\section*{Single band: residual spread and the constant part of $\mathbf A$}

\textbf{Conventions.} Two dimensions, in-plane $\mathbf r$. The band is isolated, with $\psi_{\mathbf k}$ smooth and periodic in $\mathbf k$. $\langle\cdot\rangle_k$ is the mean over the Brillouin zone, and
\begin{equation}
|\mathbf R\rangle=\langle e^{-i\mathbf k\cdot\mathbf R}\psi_{\mathbf k}\rangle_k,\qquad
\mathbf A=i\langle u_{\mathbf k}|\nabla u_{\mathbf k}\rangle,\qquad
\mathcal F=\partial_xA_y-\partial_yA_x .
\end{equation}
The phase change $u\to e^{-i\beta}u$ gives $\mathbf A\to\mathbf A+\nabla\beta$.

\textbf{Model of the hBN $\pi$ valence band.} One orthonormal orbital per site, position operator diagonal. B sits at the origin; its N neighbours sit at $\boldsymbol\delta_{1,2,3}$, counterclockwise, with $|\boldsymbol\delta_m|=d=a/\sqrt3$. The N site of the home cell is $\boldsymbol\tau=\boldsymbol\delta_1$. Assumed amplitudes:
\begin{equation}
C_B=\lambda f,\quad C_N=\sqrt{1-\lambda^2|f|^2},\quad
f=\sum_m e^{i\mathbf k\cdot(\boldsymbol\delta_m-\boldsymbol\tau)},\quad \lambda<1/3 .
\end{equation}
Then $\mathbf A=iC^\dagger\nabla C+\boldsymbol\tau|C_N|^2$. With $\sum_m\boldsymbol\delta_m=0$ this becomes
\begin{equation}
\mathbf A=\boldsymbol\tau+\lambda^2\sum_m\boldsymbol\delta_m\cos\mathbf k\cdot\mathbf R_m,\qquad
\mathbf R_1=\boldsymbol\delta_3-\boldsymbol\delta_2\ \text{and cyclic}.
\label{eq:A}
\end{equation}
Since $\boldsymbol\delta_m\perp\mathbf R_m$, $\nabla\cdot\mathbf A=0$ already. Assumed values: $a=2.5$~\AA, $\lambda=0.2$.

\section*{Wrong attempt (the answer below is false)}

Split off the gauge-invariant part $\Omega_I=\langle\,\langle\nabla u|\nabla u\rangle-|\mathbf A|^2\rangle_k$ and write
\begin{equation}
\Omega=\Omega_I+\langle|\mathbf A|^2\rangle_k .\label{eq:wrong}
\end{equation}
Stationarity in $\beta$ gives $\nabla\cdot\mathbf A=0$, so \eqref{eq:A} is inserted:
\begin{equation}
\Omega-\Omega_I=d^2\left(1+\tfrac32\lambda^4\right)\qquad\text{(wrong)},
\end{equation}
that is, 2.088~\AA$^2$.

\section*{Symptom}

Take $\beta=\mathbf k\cdot\mathbf R_1$. The factor $e^{-i\beta}$ is periodic in $\mathbf k$, keeps $\nabla\cdot\mathbf A=0$, and merely translates the Wannier function by $\mathbf R_1$. Its spread cannot change. Yet \eqref{eq:wrong} now gives $d^2(4+\frac32\lambda^4)$, or 8.338~\AA$^2$.

\section*{Faulty line}

Equation \eqref{eq:wrong}. Its right-hand side is $\langle\mathbf 0|r^2|\mathbf 0\rangle$. The spread also subtracts $|\bar{\mathbf r}|^2$, where $\bar{\mathbf r}=\langle\mathbf A\rangle_k$ is the Wannier centre.

\section*{Mended derivation}

Expand $\mathbf A=\sum_{\mathbf R}\mathbf A_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}$, so $\mathbf A_{\mathbf 0}=\bar{\mathbf r}$ and
\begin{equation}
\Omega-\Omega_I=\langle|\mathbf A|^2\rangle_k-|\bar{\mathbf r}|^2=\sum_{\mathbf R\ne0}|\mathbf A_{\mathbf R}|^2 .
\end{equation}
An allowed phase is $\beta=\mathbf k\cdot\mathbf L+\beta_{\rm per}$, with $\mathbf L$ a lattice vector.
\begin{itemize}
\item $\mathbf L$ shifts $\bar{\mathbf r}$, which is thus fixed only modulo a lattice vector, and leaves the sum alone.
\item $\beta_{\rm per}$ changes only the component of $\mathbf A_{\mathbf R}$ along $\mathbf R$. The minimum removes it:
\end{itemize}
\begin{equation}
\nabla^2\beta_{\rm per}=-\nabla\cdot\mathbf A .
\end{equation}
The transverse component is set by $\mathcal F_{\mathbf R}=-i(\mathbf R\times\mathbf A_{\mathbf R})_z$, hence
\begin{equation}
\Omega_D=\min(\Omega-\Omega_I)=\sum_{\mathbf R\ne0}\frac{|\mathcal F_{\mathbf R}|^2}{R^2}.
\end{equation}
Time reversal makes $\mathcal F$ odd in $\mathbf k$, inversion makes it even; with both, $\mathcal F=0$ and $\Omega_D=0$.

\section*{Size of the error}

In the model, which lacks inversion,
\begin{equation}
\mathcal F=-\lambda^2ad\sum_m\sin\mathbf k\cdot\mathbf R_m .
\end{equation}
Six vectors of length $a$ carry $|\mathcal F_{\mathbf R}|=\lambda^2ad/2$, so
\begin{equation}
\Omega_D=\tfrac32\lambda^4d^2 ,
\end{equation}
or 0.00500~\AA$^2$. The centre is $\boldsymbol\tau$, an N site, modulo a lattice vector. The wrong answer is too large by $|\boldsymbol\tau|^2=d^2$, or 2.083~\AA$^2$: 417 times the model's true residual.

The wrong answer stays nearly level at $d^2$ as $\lambda$ decreases, while the true residual falls as $\lambda^4$, so their ratio grows without limit for $\lambda\to0$. Both are plotted against $\lambda$ on logarithmic axes, with $a=2.5$~\AA\ held fixed; the vertical line marks the assumed $\lambda=0.2$.

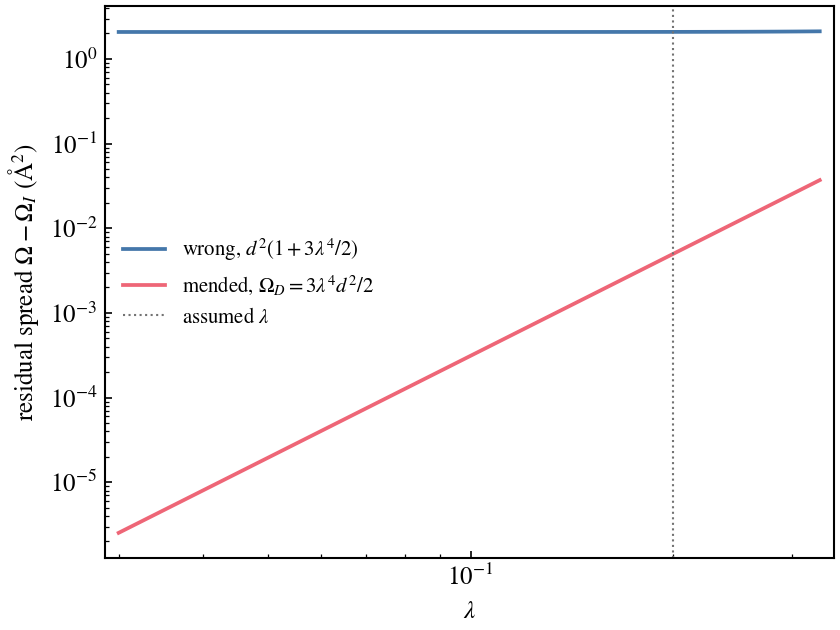

